# The McMillan–Mayer theorem and the osmotic virial series

At fixed temperature and fixed solvent chemical potential, the solute molecules of a solution have the statistics of a gas. The molecules of this effective gas interact through their potentials of mean force at infinite dilution, and its pressure is the osmotic pressure of the solution. We derive this theorem, expand the osmotic pressure in powers of the solute density, connect it to concentration fluctuations, and evaluate the results for a model wafer-cleaning bath.

## 1. Premises and conventions

Species 1 is the solvent and species 2 the solute. Their chemical potentials per molecule are $\mu_1$ and $\mu_2$. The temperature is $T$, Boltzmann's constant is $k$, and $\beta=1/kT$. The density $\rho_2$ is the mean number of solute molecules per unit volume of solution, so the molar concentration is $c=\rho_2/N_A$, with $N_A$ the Avogadro constant.

**P1. Classical equilibrium.** The positions of the molecules obey classical equilibrium statistical mechanics, and the two species do not react.

**P2. Interactions.** A configuration consists of $N$ solute centres $\mathbf r^N=(\mathbf r_1,\dots,\mathbf r_N)$ and $M$ solvent centres $\mathbf s^M$. Its Boltzmann factor is $e^{-\beta U(\mathbf r^N,\mathbf s^M)}$. This factor is understood to be already averaged over orientations and internal coordinates, with the normalised weights of isolated molecules. The energy $U$ need not be a sum of pair terms. There is no external field, and the volume $V$ has periodic boundaries, so a common translation of all molecules leaves $U$ unchanged.

**P3. Osmotic equilibrium.** The solution exchanges solvent with a reservoir of pure solvent through a rigid membrane that blocks the solute. The reservoir fixes $T$ and $\mu_1$. Its pressure is $p_0$, the pressure of the solution is $p$, and the osmotic pressure is defined as $\Pi=p-p_0$.

**P4. One phase with short-range correlations.** Both liquids are homogeneous and isotropic in the limit $V\to\infty$, in which all bulk quantities are taken. Groups of solute molecules become independent when moved far apart, fast enough that the integrals of Sections 5 and 7 have finite limits. The limit may be interchanged with the derivatives and expansions used below.

**P5. Convergence.** The expansion of $\Pi$ in powers of the solute activity has a nonzero radius of convergence. This premise is needed for the power series, and the remaining results do not use it.

## 2. Osmotic pressure as a ratio of partition functions

Take a volume $V$ inside the solution, open to both species. By P1 it is described by the grand canonical ensemble. Define the activities

$$z_i=\frac{q_i\,e^{\beta\mu_i}}{\Lambda_i^3},\qquad \Lambda_i=\frac{h}{\sqrt{2\pi m_i kT}},$$

where $h$ is Planck's constant, $m_i$ the molecular mass and $q_i$ the internal partition function of an isolated molecule. The thermal wavelength $\Lambda_i$ comes from the momentum integrals, and $z_i$ has the dimension of a number density. The grand partition function is

$$\Xi=\sum_{N=0}^{\infty}\sum_{M=0}^{\infty}\frac{z_2^N}{N!}\,\frac{z_1^M}{M!}\int d\mathbf r^N d\mathbf s^M\,e^{-\beta U(\mathbf r^N,\mathbf s^M)}. \tag{1}$$

For a homogeneous phase the grand potential $-kT\ln\Xi$ equals $-pV$, so $\beta pV=\ln\Xi$.

Now take an equal volume in the reservoir. By P3 it has the same $T$ and the same $z_1$, but it contains no solute. Its partition function, called $\Xi_0$, is therefore the $N=0$ part of Eq. (1), and $\beta p_0V=\ln\Xi_0$. Subtracting the two pressures gives

$$\beta\Pi V=\ln\frac{\Xi}{\Xi_0}. \tag{2}$$

The next step is to write this ratio as a partition function in its own right.

## 3. Summing out the solvent

No term of Eq. (1) is negative, so the sums and integrals may be done in any order. Hold $N$ solute molecules at fixed positions and do the solvent part first:

$$\Xi_N(\mathbf r^N)=\sum_{M=0}^{\infty}\frac{z_1^M}{M!}\int d\mathbf s^M\,e^{-\beta U(\mathbf r^N,\mathbf s^M)}. \tag{3}$$

This is the grand partition function of the solvent in the presence of $N$ pinned solutes, including their direct interaction with each other. For $N=0$ it is the $\Xi_0$ of the reservoir. Equation (1) becomes

$$\Xi=\sum_{N=0}^{\infty}\frac{z_2^N}{N!}\int d\mathbf r^N\,\Xi_N(\mathbf r^N). \tag{4}$$

The quantity $-kT\ln(\Xi_N/\Xi_0)$ is the change of grand potential when the $N$ pinned solutes are inserted into pure solvent. It is thus the reversible work of insertion at fixed $T$, $V$ and $\mu_1$. For a single solute this work is the solvation free energy

$$w=-kT\ln\frac{\Xi_1}{\Xi_0},$$

which by the translation invariance in P2 does not depend on position. Subtract $N$ such contributions from the work of inserting $N$ solutes, and call the remainder $W_N$:

$$W_N(\mathbf r^N)=-kT\ln\frac{\Xi_N(\mathbf r^N)}{\Xi_0}-Nw. \tag{5}$$

By construction $W_0=W_1=0$. By P4 the insertion works of widely separated solutes add, so $W_N\to0$ when all separations grow. Hence $W_N$ is the reversible work of bringing $N$ solutes from far apart to the positions $\mathbf r^N$ through otherwise pure solvent. By isotropy $W_2$ is a function of the distance $r$ between the two centres, and we write it as $W(r)$.

Solving Eq. (5) for $\Xi_N$ gives $\Xi_N=\Xi_0\,e^{-N\beta w}e^{-\beta W_N}$. The factor $e^{-N\beta w}$ has the same power $N$ as $z_2^N$, so the two combine into a rescaled activity

$$a=z_2\,e^{-\beta w}.$$

Insert this into Eq. (4), divide by $\Xi_0$ and use Eq. (2):

$$\boxed{\;e^{\beta\Pi V}=\Xi^*\equiv\sum_{N=0}^{\infty}\frac{a^N}{N!}\int d\mathbf r^N\,e^{-\beta W_N(\mathbf r^N)}\;} \tag{6}$$

The right side has the form of the grand partition function of a one-component gas with activity $a$ and potential energy $W_N$. The left side shows that the pressure of this gas is $\Pi$.

The correspondence extends to the structure. The probability density for finding $N$ solutes at $\mathbf r^N$, whatever the solvent does, is the corresponding integrand of Eq. (4) divided by $\Xi$. The factor $\Xi_0$ cancels and leaves

$$P_N(\mathbf r^N)=\frac{a^N e^{-\beta W_N(\mathbf r^N)}}{N!\;\Xi^*}, \tag{7}$$

which is the probability density of the same gas. Every average over solute numbers and positions therefore has the same value in the solution and in the effective gas. Equations (6) and (7) are the **McMillan–Mayer theorem**.

Equation (3) contains $T$ and $z_1$ but not $z_2$. Thus $w$ and $W_N$ stay unchanged when solute is added at fixed $T$ and $\mu_1$, which is the reason for holding these two variables fixed. Along this path the pressure of the solution changes, since it equals $p_0+\Pi$.

## 4. The meaning of the effective potentials

### Mean force

Where $U$ is differentiable, take the gradient of Eq. (5) with respect to the position of solute $i$. Neither $\Xi_0$ nor $w$ depends on that position, so Eq. (3) gives

$$-\nabla_iW_N=\frac{kT\,\nabla_i\Xi_N}{\Xi_N}=\frac{1}{\Xi_N}\sum_{M}\frac{z_1^M}{M!}\int d\mathbf s^M\,(-\nabla_iU)\,e^{-\beta U}.$$

The last expression is the force on solute $i$, averaged over the solvent with all $N$ solutes pinned. So $W_N$ is a potential of mean force.

### Infinite dilution

The density of ordered pairs of solutes at two points follows from Eq. (7). There are $N(N-1)$ ways to choose which molecules occupy the two points, so

$$\rho_{22}(\mathbf r_1,\mathbf r_2)=\sum_{N\ge2}N(N-1)\int d\mathbf r_3\cdots d\mathbf r_N\,P_N(\mathbf r^N). \tag{8}$$

The solute pair distribution function is defined by $g_{22}(r)=\rho_{22}/\rho_2^2$, with $r=|\mathbf r_1-\mathbf r_2|$.

Let $a\to0$. Then $\Xi^*\to1$, and the lowest power of $a$ dominates each sum. The $N=1$ term gives $\rho_2=\langle N\rangle/V\to a$, and the $N=2$ term gives $\rho_{22}\to a^2e^{-\beta W(r)}$. Therefore

$$\lim_{\rho_2\to0}g_{22}(r)=e^{-\beta W(r)}. \tag{9}$$

The pair potential of the effective gas is thus the infinite-dilution limit of $-kT\ln g_{22}$. It is this limit that enters Eq. (6), whatever the actual concentration.

### A solvent that can be summed in closed form

Consider solvent particles that do not interact with each other and whose centres are barred from a sphere of radius $R$ around each solute. Let the solutes interact directly through a pair potential $u(r)$, and write $r_{ij}$ for their separations. Each solvent integral in Eq. (3) gives the free volume $V-V_{\rm ex}$, where $V_{\rm ex}$ is the volume of the union of the $N$ spheres. The sum over $M$ is then an exponential series:

$$\Xi_N=\exp\Big[-\beta\sum_{i<j}u(r_{ij})+z_1(V-V_{\rm ex})\Big].$$

With $v_0=4\pi R^3/3$, the definitions above give $w=kTz_1v_0$ and

$$W_N=\sum_{i<j}u(r_{ij})+kTz_1\,(V_{\rm ex}-Nv_0).$$

Two spheres whose centres are a distance $r\le2R$ apart share a lens made of two equal caps. Slicing a cap into discs gives the lens volume

$$v(r;R)=2\int_{r/2}^{R}\pi(R^2-x^2)\,dx=\frac{4\pi}{3}R^3-\pi R^2r+\frac{\pi}{12}r^3, \tag{10}$$

and $v=0$ for larger $r$. For two solutes $V_{\rm ex}=2v_0-v$, so

$$W(r)=u(r)-kTz_1\,v(r;R).$$

This solvent adds an attraction whose strength depends on $\mu_1$ through $z_1$. For three solutes, $V_{\rm ex}$ is $3v_0$ minus the three lenses plus the volume $v_{123}$ common to all three spheres. Then $W_3$ exceeds the sum of its three pair potentials by $kTz_1v_{123}$. A pairwise additive $U$ can therefore produce a $W_3$ that is not pairwise additive, and the general expansion has to allow for this.

## 5. Expansion in the activity

Define the configuration integrals $Z_N=\int d\mathbf r^N e^{-\beta W_N}$. Since $W_1=0$, we have $Z_1=V$, and Eq. (6) reads

$$\Xi^*=1+Z_1a+\tfrac12Z_2a^2+\tfrac16Z_3a^3+\cdots.$$

Take the logarithm with $\ln(1+y)=y-y^2/2+y^3/3-\cdots$, collect powers of $a$ and divide by $V$. By P5 the result converges for small $a$:

$$\beta\Pi=a+b_2a^2+b_3a^3+\cdots, \tag{11}$$

$$b_2=\frac{Z_2-Z_1^2}{2!\,V},\qquad b_3=\frac{Z_3-3Z_2Z_1+2Z_1^3}{3!\,V}.$$

To evaluate these coefficients, introduce the Mayer function

$$f(r)=e^{-\beta W(r)}-1,$$

which equals $-1$ where two solutes cannot approach, is positive where $W<0$, and vanishes at large distance. Write $f_{ij}=f(r_{ij})$.

**Second order.** The difference $Z_2-Z_1^2$ is the integral of $f_{12}$ over both positions. Change to $\mathbf r_1$ and the separation $\mathbf r$. The integral over $\mathbf r_1$ gives $V$, so

$$b_2=\tfrac12\int f(r)\,d^3r. \tag{12}$$

If $W$ falls off as $r^{-n}$, then $f\to-\beta W$ at large distance and the radial integrand behaves as $r^{2-n}$. Convergence requires $n>3$. Premise P4 thus excludes ionic solutes, whose pair potential in a pure dielectric solvent falls off as $1/r$.

**Third order.** In $3Z_2Z_1$, assign one of the three pairs to each of the three copies of $Z_2$. The numerator of $b_3$ is then the integral over three positions of

$$e^{-\beta W_3}-(1+f_{12})-(1+f_{13})-(1+f_{23})+2.$$

Split the first term into the product of pair factors and a remainder $t$, which vanishes if $W_3$ is pairwise additive:

$$e^{-\beta W_3}=(1+f_{12})(1+f_{13})(1+f_{23})+t.$$

On multiplying out, the constants and the terms with a single $f$ cancel. The integrand becomes

$$f_{12}f_{13}+f_{12}f_{23}+f_{13}f_{23}+f_{12}f_{13}f_{23}+t.$$

In each of the first three terms, put the origin at the molecule shared by the two factors. The other two integrals then separate, and the term contributes $V(2b_2)^2$. The last two terms contribute $VI_{\rm p}$ and $VI_{\rm t}$, where

$$I_{\rm p}=\iint f_{12}f_{13}f_{23}\,d\mathbf r_2\,d\mathbf r_3,\qquad I_{\rm t}=\iint t\,d\mathbf r_2\,d\mathbf r_3.$$

Adding the five contributions and dividing by $3!\,V$ gives

$$b_3=2b_2^2+\tfrac16\,(I_{\rm p}+I_{\rm t}). \tag{13}$$

## 6. The osmotic virial series

We now replace the activity by the density. Applying $a\,\partial/\partial a$ to Eq. (6) multiplies the term of order $N$ by $N$, so $a\,\partial\ln\Xi^*/\partial a=\langle N\rangle$. Dividing by $V$,

$$\rho_2=a\left(\frac{\partial\,\beta\Pi}{\partial a}\right)_{T,\mu_1}. \tag{14}$$

With Eq. (11) this is

$$\rho_2=a+2b_2a^2+3b_3a^3+\cdots.$$

The linear coefficient is not zero, so the series can be inverted near $a=0$. Substitute the trial form $a=\rho_2+\alpha_2\rho_2^2+\alpha_3\rho_2^3+\cdots$. The coefficients of $\rho_2^2$ and $\rho_2^3$ on the right must vanish:

$$\alpha_2+2b_2=0,\qquad \alpha_3+4b_2\alpha_2+3b_3=0.$$

Solving these in turn gives

$$a=\rho_2-2b_2\rho_2^2+(8b_2^2-3b_3)\rho_2^3+\cdots.$$

Insert this into Eq. (11), using $a^2=\rho_2^2-4b_2\rho_2^3+\cdots$ and $a^3=\rho_2^3+\cdots$. The coefficient of $\rho_2^2$ is $-2b_2+b_2=-b_2$. The coefficient of $\rho_2^3$ is $(8b_2^2-3b_3)-4b_2^2+b_3=4b_2^2-2b_3$. The result is the **osmotic virial series**

$$\boxed{\;\frac{\Pi}{kT}=\rho_2+B_2\rho_2^2+B_3\rho_2^3+\cdots\;} \tag{15}$$

By Eq. (12), its second coefficient is

$$\boxed{\;B_2=-\frac12\int\left[e^{-W(r)/kT}-1\right]d^3r\;} \tag{16}$$

In the third coefficient, Eq. (13) cancels the terms in $b_2^2$ and leaves

$$B_3=4b_2^2-2b_3=-\tfrac13\,(I_{\rm p}+I_{\rm t}). \tag{17}$$

The leading term of Eq. (15) is van 't Hoff's law, $\Pi=\rho_2kT$. Distances at which $W>0$ contribute positively to $B_2$ and raise the osmotic pressure at second order. Distances at which $W<0$ lower it. The nonadditive part of $W_3$ first enters through $B_3$. All the coefficients are functions of $T$ and $\mu_1$, because the $W_N$ are. No expansion in the solvent density was made, so the solvent may be a dense liquid.

## 7. Osmotic pressure and concentration fluctuations

Define the Kirkwood–Buff integral of the solute,

$$G_{22}=\int\left[g_{22}(r)-1\right]d^3r, \tag{18}$$

with $g_{22}$ taken in the open system at the actual concentration. The mean solute density at distance $r$ from a given solute is $\rho_2g_{22}(r)$. Hence $\rho_2G_{22}$ is the mean excess number of other solutes around it, relative to a uniform distribution.

**First step: relate $G_{22}$ to the variance of $N$.** Integrating Eq. (8) over both points gives $\langle N(N-1)\rangle$, and integrating the constant $\rho_2^2$ gives $\langle N\rangle^2$. Their difference is

$$\langle N(N-1)\rangle-\langle N\rangle^2=\iint(\rho_{22}-\rho_2^2)\,d\mathbf r_1\,d\mathbf r_2=V\rho_2^2\,G_{22}.$$

Add $\langle N\rangle=\rho_2V$ to both sides and divide by it:

$$\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}=1+\rho_2G_{22}. \tag{19}$$

The open system is essential to the definition (18). With $N$ fixed the variance would be zero, and the integral over the whole box would equal $-1/\rho_2$ regardless of the interactions.

**Second step: relate the variance to a derivative.** Equation (7) gives $a\,\partial P_N/\partial a=(N-\langle N\rangle)P_N$. Multiply by $N$, integrate over positions and sum over $N$ to obtain

$$a\,\frac{\partial\langle N\rangle}{\partial a}=\langle N^2\rangle-\langle N\rangle^2.$$

Dividing by $V$ and using Eq. (19),

$$a\left(\frac{\partial\rho_2}{\partial a}\right)_{T,\mu_1}=\rho_2\,(1+\rho_2G_{22}). \tag{20}$$

**Third step: eliminate the activity.** Equations (14) and (20) give the derivatives of $\beta\Pi$ and of $\rho_2$ along the same path. Where the variance per molecule is not zero, the chain rule lets us divide one by the other:

$$\boxed{\;\left(\frac{\partial\Pi}{\partial\rho_2}\right)_{T,\mu_1}=\frac{kT}{1+\rho_2G_{22}}\;} \tag{21}$$

No power series entered these three steps. Equation (21) therefore holds at any concentration at which P1–P4 hold, whether or not the virial series converges there. Its denominator is a variance divided by a positive mean, so $\Pi$ rises with $\rho_2$. A positive $G_{22}$ makes the slope smaller than the ideal value $kT$, and a negative $G_{22}$ makes it larger.

### Matching the two descriptions

Where P5 holds as well, differentiate Eq. (15) and equate the result with Eq. (21):

$$\frac{1}{1+\rho_2G_{22}}=1+2B_2\rho_2+3B_3\rho_2^2+\cdots. \tag{22}$$

The reciprocal of the right side is $1-2B_2\rho_2+(4B_2^2-3B_3)\rho_2^2+\cdots$. Subtracting 1 and dividing by $\rho_2$ gives

$$G_{22}=-2B_2+(4B_2^2-3B_3)\,\rho_2+\cdots. \tag{23}$$

Let $G_{22}^{\infty}$ denote the value at infinite dilution, $\rho_2\to0$. Then

$$\boxed{\;B_2=-\tfrac12\,G_{22}^{\infty}\;} \tag{24}$$

The same relation follows by a second route. Inserting the limit (9) into the definition (18) gives $G_{22}^{\infty}=\int f\,d^3r$, which is $-2B_2$ by Eq. (16).

## 8. Numerical illustration: a neutral additive in a cleaning bath

### The model

Consider a model wafer-cleaning bath consisting of a solvent and one neutral additive at $T$ = 300 K, in osmotic equilibrium with the pure solvent. At this temperature and solvent chemical potential, assume that the potential of mean force between two additive molecules is a square well:

$$W(r)=\begin{cases}\infty, & r<\sigma,\\ -\varepsilon, & \sigma\le r<\lambda\sigma,\\ 0, & r\ge\lambda\sigma.\end{cases}$$

The assumed parameters are a core diameter $\sigma$ = 0.5 nm, a range factor $\lambda$ = 1.5 and a well depth $\varepsilon$ = 12 meV. Assume also that $W_3$ is pairwise additive, so that $I_{\rm t}=0$. All the numbers below are properties of this model.

The Mayer function is $-1$ inside the core, zero beyond the well, and $\delta=e^{\beta\varepsilon}-1$ within the well. Here $\beta\varepsilon$ = 0.464 and $\delta$ = 0.591.

### Second coefficient

The integral in Eq. (16) is the volume of the core times $-1$ plus the volume of the well times $\delta$. Thus

$$B_2=\frac{2\pi}{3}\sigma^3\left[1-(\lambda^3-1)\,\delta\right]. \tag{25}$$

The core contributes 0.262 nm³ and the well contributes −0.367 nm³. Their sum is $B_2$ = −0.105 nm³, or $N_AB_2$ = −63.5 cm³/mol. By Eq. (24), $G_{22}^{\infty}$ = 0.211 nm³.

The bracket in Eq. (25) vanishes at the well depth

$$\varepsilon_0=kT\ln\frac{\lambda^3}{\lambda^3-1},$$

which is 9.08 meV. The assumed well is deeper than this, so attraction outweighs the excluded volume and $B_2$ is negative.

### Third coefficient

Let $\theta_R(r)$ equal 1 for $r<R$ and 0 otherwise. Then

$$f=\delta\,\theta_{\lambda\sigma}-(1+\delta)\,\theta_\sigma.$$

The product $f_{12}f_{13}f_{23}$ expands into eight products of three step functions. In each, at least two steps have the same radius $R$; call the remaining radius $S$. Relabel the molecules so that the two equal steps meet at molecule 3. Integration over $\mathbf r_3$ then gives the lens volume of Eq. (10), and integration over $\mathbf r_2$ gives, for $S\le2R$,

$$J(R,S)=\int_0^S4\pi r^2\,v(r;R)\,dr=\frac{\pi^2}{18}\left(32R^3S^3-18R^2S^4+S^6\right).$$

The condition $S\le2R$ holds for all eight terms because $\lambda\le2$. Collecting them in Eq. (17),

$$\begin{aligned}B_3=\tfrac13\big[&(1+\delta)^3J(\sigma,\sigma)-3(1+\delta)^2\delta\,J(\sigma,\lambda\sigma)\\&+3(1+\delta)\,\delta^2J(\lambda\sigma,\sigma)-\delta^3J(\lambda\sigma,\lambda\sigma)\big].\end{aligned}$$

The value is $B_3$ = 0.0356 nm⁶. The initial slope of $G_{22}$ in Eq. (23) is then $4B_2^2-3B_3$ = −0.0624 nm⁶. It is negative, so $G_{22}$ falls as additive is first introduced.

### Osmotic pressure and fluctuations

For the table, Eq. (15) is cut off after the $B_3$ term. The last column is the $G_{22}$ that Eq. (21) assigns to this cubic equation of state; it agrees with Eq. (23) through first order in $\rho_2$.

| $c$ (mol/L) | $\rho_2$ (nm⁻³) | $\rho_2kT$ (kPa) | $\Pi$ (kPa) | $\beta\,\partial\Pi/\partial\rho_2$ | $G_{22}$ (nm³) |
|---|---|---|---|---|---|
| 0.1 | 0.0602 | 249 | 248 | 0.988 | 0.207 |
| 0.25 | 0.151 | 624 | 614 | 0.971 | 0.201 |
| 0.5 | 0.301 | 1247 | 1212 | 0.946 | 0.189 |

At 0.5 mol/L the $B_2$ term lowers the osmotic pressure by 3.2 percent of the van 't Hoff value, and the $B_3$ term raises it by 0.32 percent of that value. The model bath must be held 1212 kPa above the reservoir pressure to prevent a net inflow of solvent.

The initial slope of $\Pi/\rho_2kT$ against $c$ changes sign as the well deepens: it is positive for the bare hard core, zero at $\varepsilon_0$ = 9.08 meV, and negative for the model bath with $\varepsilon$ = 12 meV. The curves show Eq. (15) cut off after the $B_3$ term, at fixed $T$ = 300 K, $\sigma$ = 0.5 nm and $\lambda$ = 1.5. The falling straight line omits $B_3$ for the model bath, and the gap between it and the bath's curve grows as $c^2$.

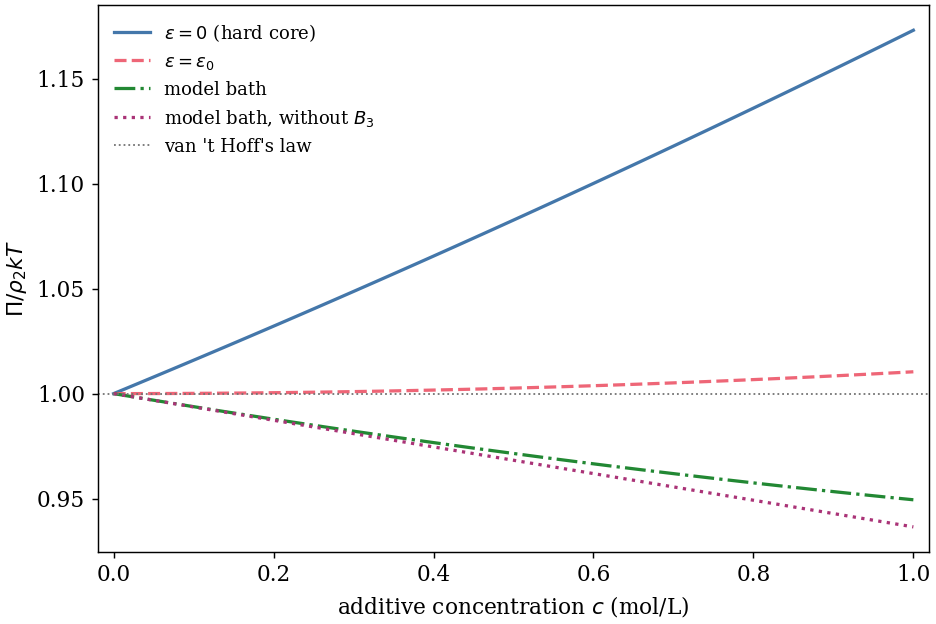

At this concentration each additive molecule has a mean excess of $\rho_2G_{22}$ = 0.0569 additive neighbours. By Eq. (19), the variance of the number of additive molecules in a large open volume is 1.057 times its mean. By Eq. (21), the osmotic pressure rises with density at the reciprocal of this factor times the ideal rate, that is, at 0.946 $kT$.